# Pressure-dependent ligand loss when precursors compete for hydroxyls

A metal precursor with two ligands can lose one or both of them on a hydroxylated oxide. The second loss needs a hydroxyl that a newly arriving precursor could also take. Raising the pressure speeds up the arrivals and leaves the second exchange step unchanged, so the final number of ligands lost per metal depends on pressure. This dependence is derived below for diethylzinc on a model of hydroxylated alumina.

## 1. Reactions and premises

Write Et for an ethyl ligand. The model contains two irreversible surface reactions:

1. **Attachment:** OH + ZnEt₂ → O–ZnEt + EtH
2. **Second exchange:** O–ZnEt + OH → (O)₂Zn + EtH

Each reaction consumes one hydroxyl and releases one ligand as ethane. Three densities, each a number per unit area, describe the surface:

- $h(t)$: unreacted hydroxyls,
- $m(t)$: singly bound metals, which keep one ligand,
- $d(t)$: doubly bound metals, which keep none.

The premises are as follows.

- At $t=0$ the surface carries hydroxyls alone: $h=h_0$ and $m=d=0$.
- Each hydroxyl captures a precursor at the constant rate $a$, in units of 1/time. Neighbouring ligands do not block it.
- The second exchange proceeds at the mean-field rate $k_2 m h$ per unit area, with $k_2$ constant, in units of area/time. The density of reactive pairs is thus taken as proportional to the product of the average densities.
- Ethane leaves and does not react again. Metals do not desorb, and hydroxyls are lost through the two reactions alone.
- Temperature and pressure stay constant, and the exposure continues until the hydroxyls are consumed.

The quantity sought is the final ligand loss per metal,

$$x=\frac{\text{ligands released}}{\text{metals attached}} .$$

## 2. Rate equations

Attachment removes a hydroxyl and creates a singly bound metal. The second exchange removes one of each and creates a doubly bound metal. Hence

$$\frac{dh}{dt}=-ah-k_2mh,\qquad \frac{dm}{dt}=ah-k_2mh,\qquad \frac{dd}{dt}=k_2mh. \tag{1}$$

Let $N=m+d$ be the density of attached metals. Adding the last two equations gives

$$\frac{dN}{dt}=ah. \tag{2}$$

Adding the first equation, the second, and twice the third gives zero on the right. With the initial values this yields the hydroxyl balance

$$h+m+2d=h_0. \tag{3}$$

A singly bound metal has used one hydroxyl and a doubly bound metal has used two, which is what (3) counts.

## 3. A clock that removes the nonlinearity

Every term in (1) contains the factor $h$. This suggests replacing time by the accumulated hydroxyl exposure

$$\theta(t)=\int_0^t h(t')\,dt',\qquad d\theta=h\,dt. \tag{4}$$

The replacement requires $h>0$. The first equation in (1) can be written as $d\ln h/dt=-(a+k_2m)$, so

$$h(t)=h_0\exp\left[-\int_0^t(a+k_2m)\,dt'\right]>0$$

at every finite time. Thus $\theta$ increases steadily with $t$ and can serve as the independent variable. Dividing (1) and (2) by $h$ gives

$$\frac{dh}{d\theta}=-a-k_2m,\qquad \frac{dm}{d\theta}=a-k_2m,\qquad \frac{dN}{d\theta}=a. \tag{5}$$

The equation for $m$ is now linear and no longer contains $h$.

## 4. Solving for the densities

Multiply the equation for $m$ by the integrating factor $e^{k_2\theta}$:

$$\frac{d}{d\theta}\left(m\,e^{k_2\theta}\right)=a\,e^{k_2\theta}.$$

Integrating from $\theta=0$, where $m=0$, gives

$$m=\frac{a}{k_2}\left(1-e^{-k_2\theta}\right). \tag{6}$$

Therefore $0\le k_2m<a$. The attached-metal density follows from the last equation in (5):

$$N=a\theta. \tag{7}$$

For the hydroxyls, insert (6) into the first equation in (5):

$$\frac{dh}{d\theta}=-a-a\left(1-e^{-k_2\theta}\right)=-2a+a\,e^{-k_2\theta}.$$

Integrating from $h=h_0$ gives

$$h=h_0-2a\theta+\frac{a}{k_2}\left(1-e^{-k_2\theta}\right).$$

Define the dimensionless variable $u=k_2\theta$ and the dimensionless competition parameter

$$\kappa=\frac{k_2h_0}{a}. \tag{8}$$

The hydroxyl density then reads

$$h=\frac{a}{k_2}\left[\kappa-\left(2u-1+e^{-u}\right)\right]. \tag{9}$$

The parameter $\kappa$ compares two rates. The numerator $k_2h_0$ is the rate at which one singly bound metal would undergo its second exchange on a surface with the initial hydroxyl density. The denominator is the rate at which one hydroxyl captures a new precursor.

## 5. The end of the reaction

Because $m\ge0$, the formula for $h(t)$ in Section 3 gives $h\le h_0e^{-at}$. The hydroxyl density therefore tends to zero as $t\to\infty$. The integral $\theta$ stays finite, since it is at most $h_0/a$.

Let $u$ from here on denote the final value of $k_2\theta$, except where a running value is named. Setting $h=0$ in (9) gives

$$\boxed{2u-1+e^{-u}=\kappa=\frac{k_2h_0}{a}} \tag{10}$$

The left side is zero at $u=0$, and its derivative $2-e^{-u}$ is positive for $u\ge0$. It grows without bound, so each $\kappa>0$ has one positive solution $u$.

The solution can be written with the Lambert function $W_0$, the branch of the inverse of $w e^w$ with $w\ge-1$. Put $c=(1+\kappa)/2$ and $w=u-c$. Equation (10) becomes $w=-\tfrac12e^{-c}e^{-w}$, or $we^w=-\tfrac12e^{-c}$. Since $w=-\tfrac12e^{-u}$ lies between $-\tfrac12$ and 0, the branch is $W_0$:

$$u=\frac{1+\kappa}{2}+W_0\left(-\frac12e^{-(1+\kappa)/2}\right). \tag{11}$$

## 6. Ligand loss per metal

A singly bound metal has lost one ligand, and a doubly bound metal has lost two. At the end,

$$x=\frac{m+2d}{m+d}=2-\frac{m}{N}. \tag{12}$$

Equations (6) and (7) give $m=(a/k_2)(1-e^{-u})$ and $N=(a/k_2)u$. The prefactor cancels in the ratio:

$$\boxed{x=2-\frac{1-e^{-u}}{u}} \tag{13}$$

Together, (10) and (13) are the result. The hydroxyl balance gives a second form. At the end $h=0$, so (3) reads $m+2d=h_0$, and

$$x=\frac{h_0}{N}=\frac{\kappa}{u}. \tag{14}$$

Dividing (10) by $u$ reproduces (13), which confirms that the ligand count and the hydroxyl count agree.

Equation (14) also gives the metal uptake and the density of retained ligands:

$$N=\frac{h_0}{x},\qquad m=(2-x)N=2N-h_0. \tag{15}$$

A larger ligand loss per metal thus means fewer attached metals for the same initial hydroxyl density.

## 7. A check by a second route

The result can be verified without the variable $\theta$. Divide the first equation in (1) by the second, and use $\mu=k_2m/a$, which stays below 1:

$$\frac{d(k_2h/a)}{d\mu}=-\frac{1+\mu}{1-\mu}.$$

During the reaction $k_2h/a$ falls from $\kappa$ to 0, while $\mu$ rises from 0 to its final value $\mu_f$. Since $(1+\mu)/(1-\mu)=-1+2/(1-\mu)$,

$$\kappa=\int_0^{\mu_f}\frac{1+\mu}{1-\mu}\,d\mu=-\mu_f-2\ln(1-\mu_f). \tag{16}$$

Substituting $\mu_f=1-e^{-u}$ from (6) returns $\kappa=2u-1+e^{-u}$, in agreement with (10).

## 8. How pressure enters

Assume that the vapour is an ideal gas at temperature $T$ with a Maxwell velocity distribution. A precursor of molecular mass $M$ and partial pressure $p$ then strikes the surface with the Hertz–Knudsen flux

$$J=\frac{p}{\sqrt{2\pi Mk_BT}}. \tag{17}$$

Let $\sigma$ be the reactive cross-section of one hydroxyl, defined as the attachment rate per hydroxyl divided by the flux. It is taken as independent of pressure. Then

$$a=\sigma J,\qquad \kappa=\frac{k_2h_0\sqrt{2\pi Mk_BT}}{\sigma p}. \tag{18}$$

At fixed temperature and initial hydroxyl density, $\kappa$ is inversely proportional to pressure.

**Direction of the change.** Differentiating (13) gives

$$\frac{dx}{du}=\frac{1-(1+u)e^{-u}}{u^2}>0,$$

because $e^u>1+u$ for $u>0$. Section 5 showed that $u$ increases with $\kappa$. Therefore $x$ increases with $\kappa$ and decreases with pressure.

**High flux.** For $\kappa\to0$, equation (10) gives $u\to\kappa$ to leading order, and (13) gives

$$x=1+\frac{\kappa}{2}+O(\kappa^2). \tag{19}$$

New precursors take the hydroxyls before singly bound metals can use them, and the ligand loss tends to one per metal.

**Low flux.** For $\kappa\to\infty$, equation (10) gives $u\to\kappa/2$ to leading order. Then

$$2-x\simeq\frac{2}{\kappa}=\frac{2a}{k_2h_0}. \tag{20}$$

The ligand loss tends to two per metal, and the remaining shortfall is proportional to pressure.

**Sensitivity.** Since $d\kappa/d\ln p=-\kappa$ and $\kappa=xu$, the chain rule gives

$$\frac{dx}{d\ln p}=-\kappa\,\frac{dx/du}{d\kappa/du}=-\frac{x\left[1-(1+u)e^{-u}\right]}{u\left(2-e^{-u}\right)}. \tag{21}$$

This expression converts a small relative pressure change into a change in ligand loss.

**Reading the result backwards.** The function $(1-e^{-u})/u$ falls from 1 to 0 as $u$ rises from 0 to infinity. A measured $x$ between 1 and 2 therefore fixes $u$ through (13). Equation (14) then gives $\kappa=xu$, and hence $k_2=axu/h_0$ if $a$ and $h_0$ are known. At two pressures with the same temperature and the same $h_0$, the model requires equal values of the product $xup$. This requirement tests the model without knowledge of $\sigma$ or $k_2$.

## 9. How long the exposure must last

The final value $x$ refers to a surface whose hydroxyls have been consumed. To find the time this takes, let $v=k_2\theta$ be the running value of the clock. From $dt=d\theta/h$ and (9),

$$dt=\frac{dv}{a\left[\kappa-(2v-1+e^{-v})\right]}. \tag{22}$$

Let $r$ be the fraction of hydroxyls that remains when the exposure is judged complete. The corresponding clock value $v_r$ satisfies $2v_r-1+e^{-v_r}=(1-r)\kappa$, because (9) gives $h/h_0=1-(2v-1+e^{-v})/\kappa$. The required time is

$$t_r=\frac1a\int_0^{v_r}\frac{dv}{\kappa-(2v-1+e^{-v})}. \tag{23}$$

A bound follows without the integral. Since $0\le k_2m<a$, the relative decay rate $a+k_2m$ of the hydroxyls lies between $a$ and $2a$. Therefore

$$\frac{\ln(1/r)}{2a}<t_r<\frac{\ln(1/r)}{a}. \tag{24}$$

Lowering the pressure reduces $a$, so these bounds on the exposure time grow in inverse proportion to pressure.

## 10. Numerical illustration: diethylzinc

Take diethylzinc with molecular mass 123.5 amu at 400 K and a partial pressure of 0.01 Pa. The surface is a model of hydroxylated alumina with three assumed parameters:

- initial hydroxyl density $h_0$ = 5 nm⁻² (assumed),
- reactive cross-section $\sigma$ = 0.001 nm² (assumed),
- second-exchange coefficient $k_2$ = 0.1 nm² s⁻¹ (assumed).

The numbers below are therefore results of this model, not properties of a real alumina surface.

**Step 1: attachment rate.** Equation (17) gives a flux of 119 nm⁻² s⁻¹. Multiplication by $\sigma$ gives $a$ = 0.119 s⁻¹.

**Step 2: competition parameter.** The product $k_2h_0$ is 0.500 s⁻¹, so $\kappa$ = 4.22. At the initial hydroxyl density, a singly bound metal would undergo its second exchange at a higher rate than a hydroxyl captures a precursor, since $k_2h_0>a$.

**Step 3: end point.** Solving (10) gives $u$ = 2.57.

**Step 4: ligand loss.** Equation (13) gives $x$ = 1.64 ligands lost per zinc. Each zinc retains on average 0.359 ethyl ligands.

**Step 5: surface densities.** Equation (15) gives 3.05 zinc atoms per nm² and 1.09 retained ethyl ligands per nm².

**Step 6: exposure time.** For a remaining hydroxyl fraction $r$ = 0.01, equation (23) gives 21.3 s. The bounds in (24) are 19.4 s and 38.8 s.

Repeating the calculation at a lower and a higher pressure, with all other inputs unchanged, gives the following table.

| Pressure (Pa) | $a$ (s⁻¹) | $\kappa$ | $u$ | Ligand loss $x$ | Zinc density $N$ (nm⁻²) |
|---:|---:|---:|---:|---:|---:|
| 0.001 | 0.0119 | 42.2 | 21.6 | 1.95 | 2.56 |
| 0.01 | 0.119 | 4.22 | 2.57 | 1.64 | 3.05 |
| 0.1 | 1.19 | 0.422 | 0.363 | 1.16 | 4.30 |

As pressure rises down the table, the ligand loss per zinc falls and the zinc density rises. At the middle pressure, (21) gives $dx/d\ln p$ = −0.241. A small pressure increase of one percent therefore changes $x$ by about −0.00241.

The plot below shows the final ligand loss per zinc $x$ as a function of the partial pressure $p$, with $T$ = 400 K, $h_0$ = 5 nm⁻², $\sigma$ = 0.001 nm² and $k_2$ = 0.1 nm² s⁻¹ held fixed. The curve falls smoothly from the low-flux limit of two ligands per zinc towards the high-flux limit of one, and the change extends over several decades of pressure.

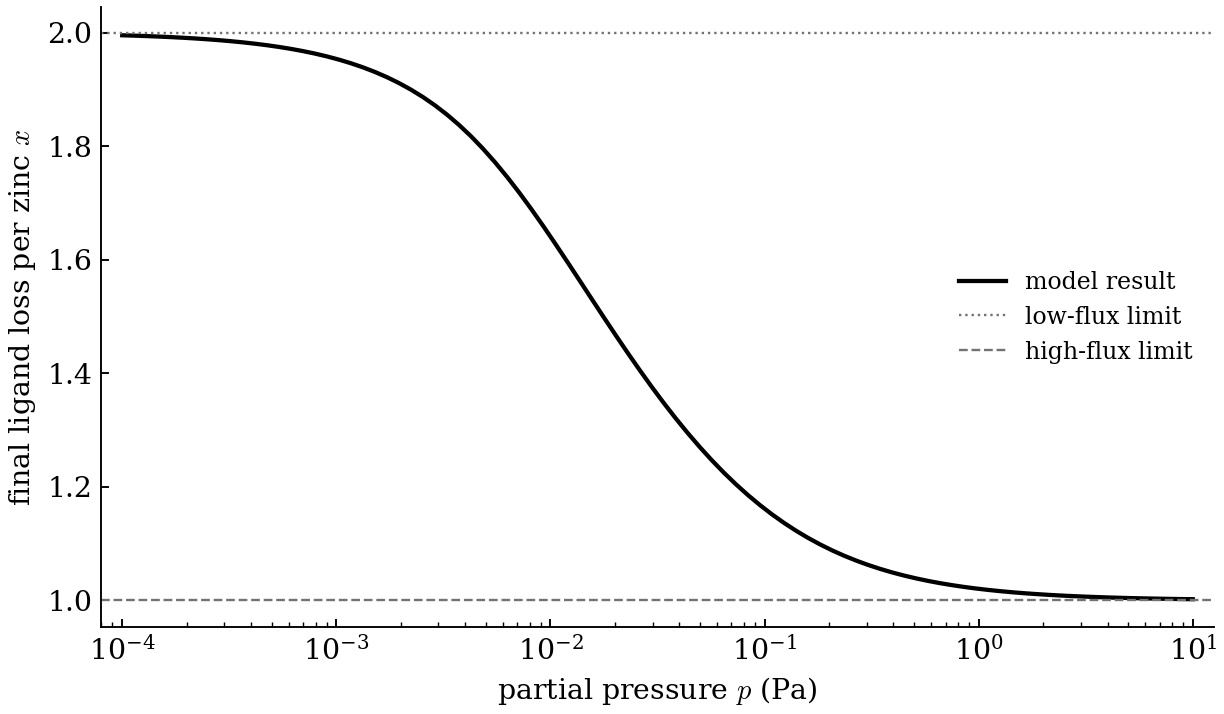

